LOGARITHMIC THICKNESS OF A SURFACE-STABILISED MODIFIED LAYER

RESULT

A flat solid carries a modified layer of uniform thickness h ≥ 0. Its free energy per area, apart from a constant, is

F(h) = g h + B exp(−h/L), with B > 0 and L > 0.   (1)

Here g is the free energy of bulk conversion per volume of modified material, B is the surface free energy per area that a thick layer saves, and L is the length over which this saving builds up. The thickness hₑ that minimises F is as follows.

(a) For 0 < g < B/L there is one minimiser, and it is finite and positive:

hₑ = L ln[B/(g L)].   (2)

(b) For g ≥ B/L the minimiser is hₑ = 0, the bare surface.

(c) For g ≤ 0 no finite thickness minimises F.

As g falls to zero at fixed B and L, hₑ grows without bound, by L ln 10 for each tenfold reduction of g. The point g = 0 is bulk coexistence of the modified and the unmodified solid.

For a fluoride skin on hafnium dioxide in a mixture of HF and water vapour, let w be the partial pressure of water and w₀ its value at bulk coexistence, at the same temperature T and HF pressure. With V the molar volume of the fluoride and R the gas constant,

g = (2RT/V) ln(w/w₀),   (3)

hₑ = L ln{ B V / [2RT L ln(w/w₀)] } for w₀ < w < w₁,   (4)

w₁ = w₀ exp[B V/(2RT L)].   (5)

PREMISES AND CONVENTIONS

1. The conversion is HfO₂(s) + 4 HF(g) → HfF₄(s) + 2 H₂O(g). Both solids are pure, and no other condensed phase forms.

2. The gas is an ideal mixture and a large reservoir, so that T, the HF partial pressure f and the water partial pressure w stay fixed while the skin grows.

3. Hafnium does not leave the surface. The result thus describes the modification step, with volatilisation of the fluoride excluded.

4. The skin is flat, uniform and free of stress, and the surface area is constant. The chemical potentials of the solids are taken at their standard values at temperature T.

5. The surface part of the free energy relaxes towards its thick-layer value at a rate per thickness proportional to what is left of it. The decay length is L.

6. B and L are constant over the range of gas compositions considered.

A positive g means that conversion of bulk oxide costs free energy. Energies per area refer to the flat surface, and ln is the natural logarithm. Thickness is treated as a continuous variable.

PROOF

Step 1. The bulk term.

Let n be the amount of HfO₂ converted per area. The reaction produces the same amount of HfF₄, so the skin has thickness h = nV. The conversion takes up 4n of HF from the reservoir and returns 2n of H₂O to it. At fixed temperature and fixed chemical potentials μ of the gases, the free energy per area of solid and reservoir together changes by

n [μ(HfF₄) + 2 μ(H₂O) − μ(HfO₂) − 4 μ(HF)] = n ΔG,

where ΔG is the reaction free energy per mole of HfO₂. With n = h/V this is g h, where

g = ΔG/V.   (6)

Step 2. The surface term.

Let γₒ be the free energy per area of the bare oxide surface in contact with the gas. A thick skin replaces this surface by two others: the fluoride surface facing the gas, with free energy γ_f, and the interface between fluoride and oxide, with free energy γᵢ. Write the surface part at thickness h as γ_f + γᵢ + W(h). The two limits require

W(0) = γₒ − γ_f − γᵢ = B, and W(h) → 0 as h → ∞.

Premise 5 states that dW/dh = −W/L. Separation of variables gives ln[W(h)/W(0)] = −h/L, hence W(h) = B exp(−h/L). Adding the bulk term and dropping the constant γ_f + γᵢ gives equation (1). The condition B > 0 says that the bare oxide surface costs more than the two surfaces that replace it.

Step 3. The stationary point.

The derivative of equation (1) is

F′(h) = g − (B/L) exp(−h/L).   (7)

The first term is the bulk cost of adding a unit of thickness, and the second is the surface free energy saved by it. They balance when exp(−h/L) = gL/B. For g > 0 the logarithm of both sides gives h = L ln[B/(gL)], which is positive when B/(gL) > 1, that is, when g < B/L. This is equation (2).

Step 4. The stationary point is the global minimum.

Let 0 < g < B/L and put x = (h − hₑ)/L. Since B exp(−hₑ/L) = gL, the surface term at any thickness is

B exp(−h/L) = B exp(−hₑ/L) exp(−x) = gL exp(−x).

The bulk terms differ by g(h − hₑ) = gLx. Therefore

F(h) − F(hₑ) = gL [x + exp(−x) − 1].   (8)

The bracket vanishes at x = 0. Its derivative, 1 − exp(−x), is negative for x < 0 and positive for x > 0. The bracket is thus positive for every x ≠ 0. Hence F(h) > F(hₑ) for every h ≠ hₑ, which proves part (a).

Step 5. The other two ranges of g.

Let g ≥ B/L. For h > 0 the factor exp(−h/L) is below 1, so equation (7) gives F′(h) > g − B/L ≥ 0. F rises from h = 0 onwards, and the bare surface is the minimum. This proves part (b).

Let g = 0. Then F(h) = B exp(−h/L) falls towards zero as h grows and does not reach zero at any finite h. Let g < 0. Then g h falls without bound while the exponential stays between 0 and B, so F has no lower bound. Neither case has a finite minimiser, which proves part (c).

Step 6. The divergence.

Equation (2) can be written hₑ = L ln(B/L) − L ln g, where B/L and g are expressed in the same unit. At constant B and L,

dhₑ/d(ln g) = −L.   (9)

Replacing g by g/10 therefore adds L ln 10 to the thickness. Since −ln g grows without bound as g → 0 from above, so does hₑ.

Step 7. The gas composition.

For ideal gases and pure solids,

ΔG = ΔG° + RT ln Q, with Q = (w/p°)²/(f/p°)⁴,

where p° is the standard pressure and ΔG° the standard reaction free energy at temperature T. Define K by ΔG° = −RT ln K. Then ΔG = RT ln(Q/K). Coexistence means ΔG = 0, or Q = K. At fixed f this holds at the water pressure

w₀ = √K f²/p°.   (10)

Since Q is proportional to w² at fixed f, Q/K = (w/w₀)² and ΔG = 2RT ln(w/w₀). Division by V gives equation (3), and insertion in equation (2) gives equation (4). The upper limit g = B/L corresponds to ln(w/w₀) = BV/(2RTL), which is equation (5). The proof is complete.

CONSEQUENCES

Moisture as a control of thickness.

Differentiating equation (4) at fixed T and f gives

dhₑ/d(ln w) = −L/ln(w/w₀).   (11)

More water makes the skin thinner, because water is a product of the conversion. The magnitude of the slope grows without bound as w approaches w₀ from above. Write w = w₀(1 + δ). Since ln(1 + δ)/δ → 1 as δ → 0,

hₑ + L ln δ → L ln[BV/(2RTL)].   (12)

The thickness thus diverges as L ln(1/δ) in the relative water excess δ. By equation (10), w/w₀ is proportional to w/f². At fixed temperature the two pressures therefore affect hₑ through the combination w/f² alone, and doubling the HF pressure can be offset by a fourfold water pressure.

Free energy gained.

At the minimum the unsaved surface part is B exp(−hₑ/L) = gL. Hence

F(hₑ) = gL {1 + ln[B/(gL)]},   (13)

and the gain over the bare surface is F(0) − F(hₑ) = B − F(hₑ). Equation (8) with h = 0 shows that this gain is positive throughout range (a).

A bound that does not contain L.

At fixed B and g, the derivative of equation (2) with respect to L is ln[B/(gL)] − 1. It is positive for L < B/(e g) and negative for L > B/(e g), where e is the base of natural logarithms. The largest thickness over all decay lengths is therefore reached at L = B/(e g), where the logarithm equals 1. It follows that

hₑ ≤ B/(e g).   (14)

Oxide consumed.

Let Vₒ be the molar volume of the oxide. The amount n = hₑ/V of fluoride came from an oxide layer of thickness

d = nVₒ = (Vₒ/V) hₑ.   (15)

If a subsequent removal step takes away the whole skin and no oxide, d is the depth etched in that cycle.

APPROACH TO THE LIMITING THICKNESS

A further premise is needed for the time dependence: the growth rate is proportional to the thermodynamic driving force, with a constant mobility M > 0. Thus

dh/dt = −M F′(h) = M [(B/L) exp(−h/L) − g], h(0) = 0.   (16)

Put u = exp(h/L). Then du/dt = (u/L) dh/dt, and equation (16) becomes linear:

du/dt = (M/L)(B/L − g u), u(0) = 1.

For 0 < g < B/L its stationary value is uₑ = B/(gL). The difference u − uₑ decays exponentially with the time constant τ = L/(Mg), so

h(t) = L ln[uₑ − (uₑ − 1) exp(−t/τ)].   (17)

Since uₑ > 1, the thickness rises steadily from zero and tends to L ln uₑ = hₑ. In this sense the layer limits itself under a constant gas.

At coexistence, g = 0 and du/dt = MB/L². Integration gives

h(t) = L ln(1 + MBt/L²).   (18)

The thickness then grows as the logarithm of time without a limit. Close to coexistence on the side g > 0, the limiting thickness increases as ln(1/g), whereas the time constant τ increases as 1/g.

NUMERICAL ILLUSTRATION

Consider a model fluoride skin on hafnium dioxide at T = 500 K in HF at f = 100 Pa, with water vapour at w = 11 Pa. The following parameters are assumed:

coexistence water pressure w₀ = 10 Pa at this T and f;
molar volume of the fluoride V = 40 cm³/mol;
molar volume of the oxide Vₒ = 20 cm³/mol;
surface saving B = 0.5 J/m²;
decay length L = 0.5 nm.

The numbers below are those of this model. With p° = 100000 Pa, equation (10) shows that the assumed w₀ corresponds to ΔG° = −38.3 kJ/mol.

Bulk cost. Equation (3) gives

g = (2RT/V) ln(w/w₀) = 19.8 J/cm³.

The threshold is B/L = 1000 J/cm³. Since 0 < g < B/L, case (a) applies.

Thickness. The ratio B/(gL) is 50.5, and equation (2) gives

hₑ = L ln[B/(gL)] = 1.96 nm.

The bound (14) is 9.28 nm. By equation (15) the skin has consumed d = 0.980 nm of oxide. Its free energy lies 0.451 J/m² below that of the bare surface.

Response to moisture. If the water pressure is lowered to 10.1 Pa at the same T and f, the bulk cost falls to 2.07 J/cm³ and the limiting thickness rises to 3.09 nm. The increase of 1.13 nm equals L times the logarithm of the ratio of the two bulk costs. In the other direction, equation (5) places the loss of the skin at w₁ = 1230 Pa. At or below w₀ = 10 Pa, the model has no finite equilibrium thickness.

The full thickness (4) is compared with the limiting law hₑ ≈ L ln[BV/(2RTLδ)] from equation (12), as a function of the relative water excess δ = w/w₀ − 1, at T = 500 K and f = 100 Pa with the assumed w₀, V, B and L. The curves merge towards small δ, where the thickness grows by L ln 10 for each tenfold reduction of δ, while at larger δ the limiting law gives too thin a skin. The vertical lines mark the water pressures of 10.1 Pa and 11 Pa considered above.

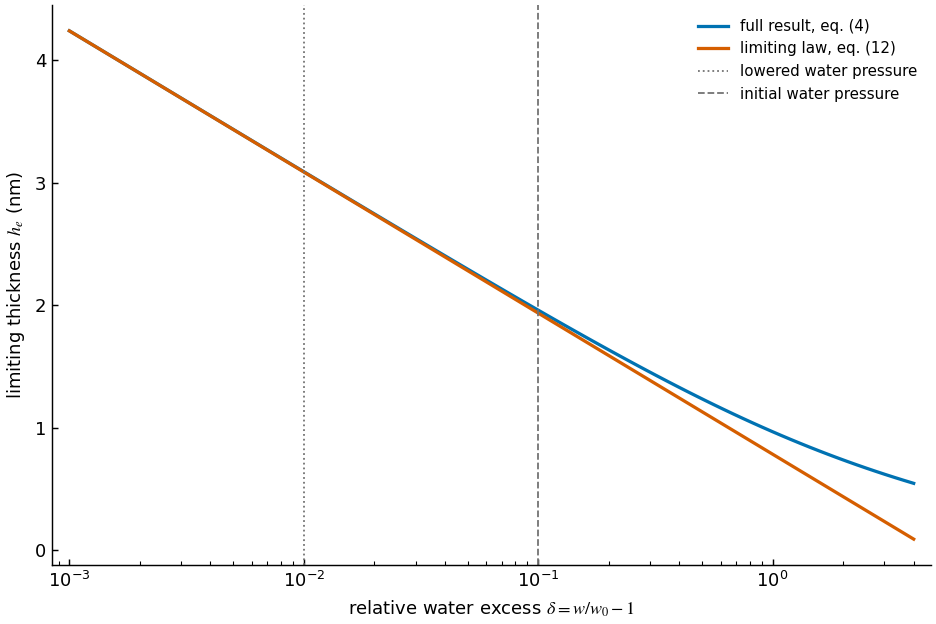

